# Two-level verify with bit-line slowdown: limits and scaling of the placement width

## Problem

Flash cells are programmed by pulses that rise in equal steps, with a verify after each pulse. The model has three premises.

1. **Steady stepping.** After pulse $n$ the threshold voltage of a cell is
$$V_n=\max(V_{n-1},\;A+nD-\beta_n).$$
Here $D>0$ is the step, $A$ is the offset of the cell, and $\beta_n$ is the bit-line bias during the pulse, expressed as the threshold shift it removes. Every cell follows $A+nD$ from far below the verify levels, and $A$ is uniformly distributed modulo $D$.
2. **Two verify levels.** One reading per pulse is compared with the target $V_T$ and with the lower level $V_T-w$, where $w\ge0$. A reading at or above $V_T$ stops the cell for good. A reading in $[V_T-w,V_T)$ switches the bias from 0 to $V_b\ge0$, and the bias stays on until the cell stops. Such a cell is called *slowed*.
3. **Reading noise.** The readings carry independent Gaussian errors of zero mean and standard deviation $\sigma$. Parts (b) to (d) take $\sigma=0$.

The placement width $W$ is the full span of the noise-free final thresholds, and $\Sigma$ is the standard deviation of the final thresholds.

Find (a) the dimensionless groups, (b) the least width, (c) the variance, (d) the limits and crossovers in $w$ and $V_b$, (e) the limits and crossover in $\sigma$, and (f) the numbers for four-bit fine programming with $D$ = 0.16 V.

## Solution

### (a) Dimensional analysis

The premises count pulses and contain no time. The target merely fixes the origin of voltage. Four voltages remain, $D$, $w$, $V_b$ and $\sigma$, and they form three groups:

$$u=\frac wD,\qquad b=\frac{V_b}{D},\qquad s=\frac{\sigma}{D}.$$

Hence $W/D$ is a function of $u$ and $b$, and $\Sigma/D$ is a function of $u$, $b$ and $s$. Without noise, the best settings and the least width are all proportional to $D$. Positions are written below as $\xi=(V-V_T)/D$.

### (b) Final distribution and least width

Take $0\le u\le1$ and $0\le b\le1$. By premise 1 the first biased pulse shifts a cell by $D-V_b$. Each later pulse shifts it by $D$, because the bias no longer changes.

Let $\eta$ be the position at which the cell would stop with a single verify at the target. It is uniform on $[0,1)$. One pulse earlier the cell stands at $\eta-1$, so it is slowed if $\eta\ge1-u$. The next pulse then takes it to $\eta-b$, and if this is negative it needs one more full step. The final position is

$$\xi=\begin{cases}\eta, & \eta<1-u,\\ \eta-b, & \eta\ge1-u\ \text{and}\ \eta\ge b,\\ \eta-b+1, & 1-u\le\eta<b.\end{cases}\tag{1}$$

**Case $u+b\le1$.** The third branch is empty. The unslowed cells fill $[0,1-u)$ and the slowed cells fill $[1-u-b,\,1-b)$. Every cell stops on the same pulse as with a single verify.

**Case $u+b>1$.** The third branch holds a fraction $P=u+b-1$ of the cells. These *tail* cells take one extra pulse and fill $[2-u-b,\,1)$. The others fill $[0,1-u)$ and $[0,1-b)$, so the span is the whole step.

Together,

$$\frac WD=\begin{cases}1-\min(u,b), & u+b\le1,\\ 1, & u+b>1.\end{cases}\tag{2}$$

In the first case

$$1-\min(u,b)\ \ge\ 1-\frac{u+b}{2}\ \ge\ \frac12 .$$

The first inequality becomes an equality for $u=b$, and the second for $u+b=1$. Therefore

$$\boxed{W_{\min}=\frac D2\quad\text{at}\quad w=V_b=\frac D2}$$

At this setting the upper half of the single-verify distribution is moved onto the lower half, and no cell takes an extra pulse. A single verify reaches the same width with a step $D/2$, which needs twice as many pulses for the same threshold travel.

### (c) Mean and variance

For $u+b\le1$, integrating (1) over $\eta$ gives

$$\langle\xi\rangle=\tfrac12-ub,\qquad \langle\xi^2\rangle=\tfrac13-ub\,(2-u-b).$$

For $u+b>1$, with $p=1-u$ and $q=1-b$, it gives

$$\langle\xi\rangle=\tfrac12-pq,\qquad \langle\xi^2\rangle=\tfrac13-pq\,(p+q).$$

With the tail fraction $P=\max(0,\,u+b-1)$, the two cases combine into

$$\frac{\Sigma^2}{D^2}=\frac1{12}-u(1-u)\,b(1-b)+2(1-u)(1-b)\,P.\tag{3}$$

Each of the factors $u(1-u)$ and $b(1-b)$ is at most $1/4$, and the last term is non-negative and vanishes at $u=b=1/2$. The least standard deviation is therefore $D/\sqrt{48}$, half the single-verify value $\Sigma_0=D/\sqrt{12}$, and it also lies at $u=b=1/2$.

### (d) Limits and crossovers in the window and the bias

**Small window.** For $u\le\min(b,1-b)$, equation (2) gives $W=D-w$. Expanding the square root of (3),

$$\Sigma=\Sigma_0\left[1-6u\,b(1-b)+O(u^2)\right].$$

The gain is limited by the fraction $u$ of cells that are slowed.

**Small bias.** Equations (2) and (3) are symmetric in $u$ and $b$. For $b\le\min(u,1-u)$ the width is $W=D-V_b$, and

$$\Sigma=\Sigma_0\left[1-6b\,u(1-u)+O(b^2)\right].$$

The gain is now limited by the distance through which the slowed cells are moved. When both parameters are small, $W$ falls at first order, by the fraction $\min(u,b)$, while $\Sigma$ falls at second order, by the fraction $6ub$.

**Large window.** Once $u>1-b$, the width is $D$. As $u$ approaches 1,

$$\Sigma=\Sigma_0\left[1+6(1-u)\,b(1-b)+O\big((1-u)^2\big)\right].$$

For $u\ge1$ every cell is slowed before it reaches the target, and it ends at $(\eta-b)$ modulo 1. A uniform distribution shifted modulo 1 stays uniform, so $W=D$ and $\Sigma=\Sigma_0$ for any bias.

**Large bias.** As $b$ approaches 1, the same expansion holds with $u$ and $b$ exchanged. For $b\ge1$ write $b=m+b'$, with $m$ a whole number and $0\le b'<1$. By premise 1 a slowed cell stands still for $m$ pulses and then shifts by $(1-b')D$. The final distribution is that of the bias $b'$, and each slowed cell takes $m$ more pulses. Thus no setting outside the unit square gives a width below $D/2$.

**Crossovers.** Two lines divide the square.

- On $u=b$, for $u+b<1$, the upper edge passes from the unslowed to the slowed cells. The width is continuous and has a kink.
- On $u+b=1$ the tail appears, and the width jumps to $D$.

At fixed $b<1/2$, raising $u$ lowers the width until $u=b$. The width then stays at $D-V_b$ until $u=1-b$, where it jumps. For $b>1/2$ the jump comes before any plateau. The two lines cross at the optimum, which therefore lies on the edge of the jump.

The standard deviation is continuous there and has a kink. With $\delta_u=u-1/2$ and $\delta_b=b-1/2$, equation (3) gives, to second order,

$$\frac{\Sigma^2}{D^2}\simeq\frac1{48}+\frac{\delta_u^2+\delta_b^2}{4}+\frac P2-P^2,\qquad P=\max(0,\,\delta_u+\delta_b).\tag{4}$$

A small positive $\delta_u+\delta_b$ thus doubles $W$, creates a tail of first order and raises $\Sigma$ at first order, by the fraction $12P$.

The width jumps where the standard deviation only has a kink, as the plot of $W/D$ and $\Sigma/\Sigma_0$ against the window $u$ shows, from (2) and (3) at two fixed biases and without noise. For $b=1/2$ both fall to half their single-verify values at $u=1/2$, beyond which the width is at once the full step while $\Sigma$ climbs back continuously. For $b=1/4$ the width stays at $3D/4$ from $u=1/4$ until the jump at $u=3/4$, and $\Sigma$ passes through a smooth minimum in the middle of this plateau.

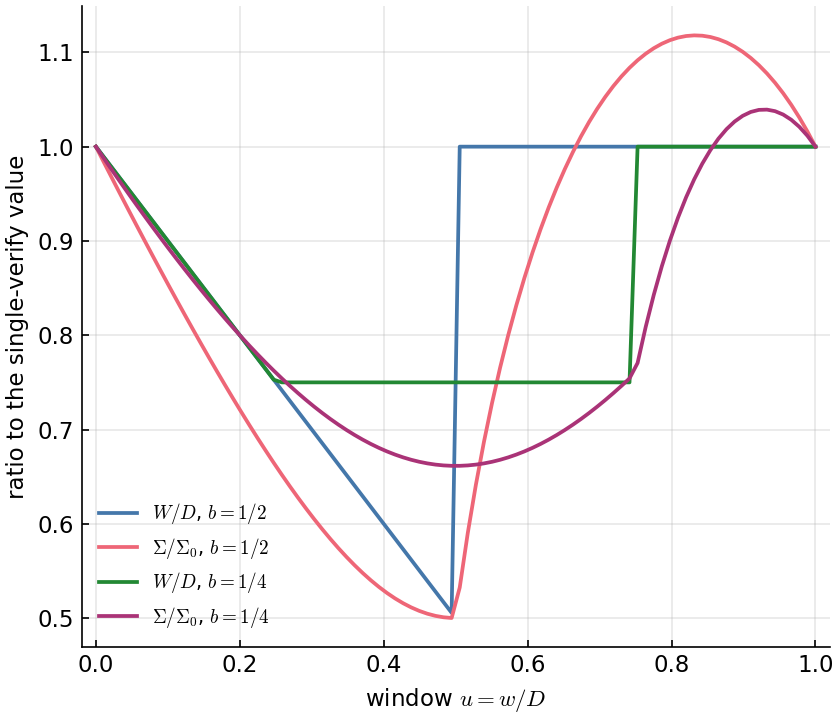

### (e) Reading noise

Let $\varphi$ and $\Phi$ be the standard normal density and distribution function, and define

$$Q=1-\Phi,\qquad L(z)=\int_z^\infty Q(t)\,dt=\varphi(z)-zQ(z).$$

**Tail fraction for small noise.** Define the margin $\gamma=1-u-b$. Consider a cell at offset $\tau=\xi+u$ from the lower level, and let $\epsilon_1$ and $\epsilon_2$ be its next two reading errors in units of $D$. It is slowed if $\tau+\epsilon_1\ge0$, and it then lands at $\xi=\tau+\gamma$. It joins the tail if $\tau+\gamma+\epsilon_2<0$.

These conditions select an interval of $\tau$ of length $\epsilon_1-\epsilon_2-\gamma$, when that is positive. The count includes cells that were stopped by the first of these readings or had passed a verify earlier. Both require a difference of two errors above $1-b$. Their probability is at most of order $\exp[-(1-b)^2/4s^2]$, and it is dropped under the premise $s\ll1-b$.

The positions visited have unit density in $\tau$, and $\epsilon_1-\epsilon_2$ is Gaussian with standard deviation $\sqrt2\,s$. Averaging the length gives

$$P=\sqrt2\,s\,L(z),\qquad z=\frac{\gamma}{\sqrt2\,s}.\tag{5}$$

Three regimes follow, from $L(z)=-z+L(-z)$, from the Taylor series of $L$, and from $Q\simeq\varphi\,(z^{-1}-z^{-3}+3z^{-5})$ respectively.

| Regime | Tail fraction |
|---|---|
| $z\ll-1$ | $P=-\gamma+\sqrt2\,s\,L(-z)$ |
| $z^2\ll1$ | $P\simeq\dfrac{s}{\sqrt\pi}-\dfrac\gamma2+\dfrac{\gamma^2}{4\sqrt\pi\,s}$ |
| $z\gg1$ | $P\simeq\sqrt2\,s\,\dfrac{\varphi(z)}{z^2}\left(1-\dfrac3{z^2}\right)$ |

The first regime recovers the noise-free tail of part (b). Noise rounds the onset of the tail over a range of about $\sqrt2\,\sigma$ in $w+V_b$. At the noise-free optimum it leaves $P=s/\sqrt\pi$.

**Variance for small noise.** Take $u=b=1/2$ and drop terms of order $\exp(-1/16s^2)$. A cell at offset $\tau$ from either level passes it with probability $\Phi(\tau/s)$ instead of the unit step $\Theta(\tau)$. The difference $K=\Phi(\tau/s)-\Theta(\tau)$ is odd, with

$$\int K\,d\tau=0,\qquad\int\tau K\,d\tau=-\frac{s^2}{2}.$$

At either level, an unslowed cell that passes ends up at $\xi=\tau$, and one that fails ends up at $\xi=\tau+1/2$. Each level therefore adds nothing to $\langle\xi\rangle$ and adds $\int K\,(-\tau-1/4)\,d\tau=s^2/2$ to $\langle\xi^2\rangle$.

The tail cells then move on from $\tau$ to $\tau+1$. Their weight $\Phi(\tau/s)\Phi(-\tau/s)$ is even and has integral $P$, so they add $P$ to both moments. Hence $\langle\xi\rangle=1/4+P$ and $\langle\xi^2\rangle=1/12+s^2+P$, which gives

$$\frac{\Sigma^2}{D^2}=\frac1{48}+\frac{s}{2\sqrt\pi}+\left(1-\frac1\pi\right)s^2.\tag{6}$$

With a single verify the two outcomes are $\tau$ and $\tau+1$, and the same argument gives $\Sigma^2/D^2=1/12+s^2$. Noise thus enters the two-level variance at first order and the single-verify variance at second order.

Define the noise crossover $s_c$ as the point where the noise terms of (6) equal $1/48$, so that the variance has doubled. The positive root is $s_c$ = 0.0640.

**Large noise.** Let $s\gg1$ at fixed $u$, and put $\zeta=(\xi+u)/s$. Successive pulses are $1/s$ apart in $\zeta$, and each reading passes the lower level with probability $\Phi(\zeta)$. While this is small, the probability of no pass up to $\zeta$ is

$$\exp\left[-s\int_{-\infty}^{\zeta}\Phi(t)\,dt\right]=\exp[-sL(-\zeta)].$$

First passes therefore cluster near $\zeta=-z_s$, where $sL(z_s)=1$. The large-argument form of $L$ gives $z_s\simeq\sqrt{2\ln s}$ to leading order, so $\Phi$ is indeed small there.

A passing reading lies below the target with probability $1-\Phi(\zeta-u/s)/\Phi(\zeta)\simeq uz_s/s$. The slowed fraction is then

$$f\simeq\frac us\sqrt{2\ln s},$$

which tends to zero. All other cells stop where a single verify would stop them, so the two schemes approach the same final distribution.

### (f) Four-bit fine programming

**Noise-free values.** For $D$ = 0.16 V the optimum is $w=V_b$ = 80 mV. Equations (2) and (3) give the following values.

| Setting | $w$ (mV) | $V_b$ (mV) | $W$ (mV) | $\Sigma$ (mV) | $P$ |
|---|---|---|---|---|---|
| Single verify | 0 | 0 | 160 | 46.2 | 0 |
| Both low | 40 | 40 | 120 | 35.1 | 0 |
| Bias-limited | 80 | 40 | 120 | 30.6 | 0 |
| Optimum | 80 | 80 | 80 | 23.1 | 0 |
| Just past the jump | 82 | 82 | 160 | 29.0 | 0.0250 |
| Full window | 160 | 80 | 160 | 46.2 | 1/2 |

In the fifth row both settings are 2 mV too high. The width doubles, and $\Sigma$ rises by 25 %, in agreement with (4).

**Threshold span.** Four bits need 16 levels, one erased and 15 programmed. With an assumed gap $G$ = 0.1 V between neighbouring distributions, the programmed levels of the model span $15W+14G$. This falls from 3.80 V to 2.60 V when the width is halved. The fraction saved is

$$\frac{15D/2}{15D+14G}=\frac{1}{2(1+\rho)},\qquad\rho=\frac{14G}{15D}.$$

It tends to $(1-\rho)/2$ for small $\rho$ and to $(1-1/\rho)/(2\rho)$ for large $\rho$. The crossover $\rho=1$ lies at $G$ = 0.171 V. Here $\rho$ = 0.583, and the saving is 31.6 %.

**With noise.** Take an assumed reading noise $\sigma$ = 4 mV, so that $s$ = 0.0250. This is below the crossover, which lies at $\sigma=s_cD$ = 10.2 mV. At $w=V_b=D/2$, equation (6) gives $\Sigma$ = 26.9 mV, against 46.4 mV for a single verify. Their ratio is 0.581 instead of $1/2$, and the tail holds 1.41 % of the cells.

**Margin against the tail.** Suppose the tail fraction must not exceed an assumed limit of 0.0001. Since $L$ decreases with $z$, equation (5) requires $z$ to be at least 2.39, which is a margin $\gamma D$ of 13.5 mV. At a given margin, (2) is least for $u=b$, so

$$w=V_b=\frac D2-\frac{z\sigma}{\sqrt2},\qquad W=\frac D2+\frac{z\sigma}{\sqrt2}.$$

The model's settings become $w=V_b$ = 73.2 mV. The noise-free width at these settings is 86.8 mV, which is 6.75 mV above the least value $D/2$.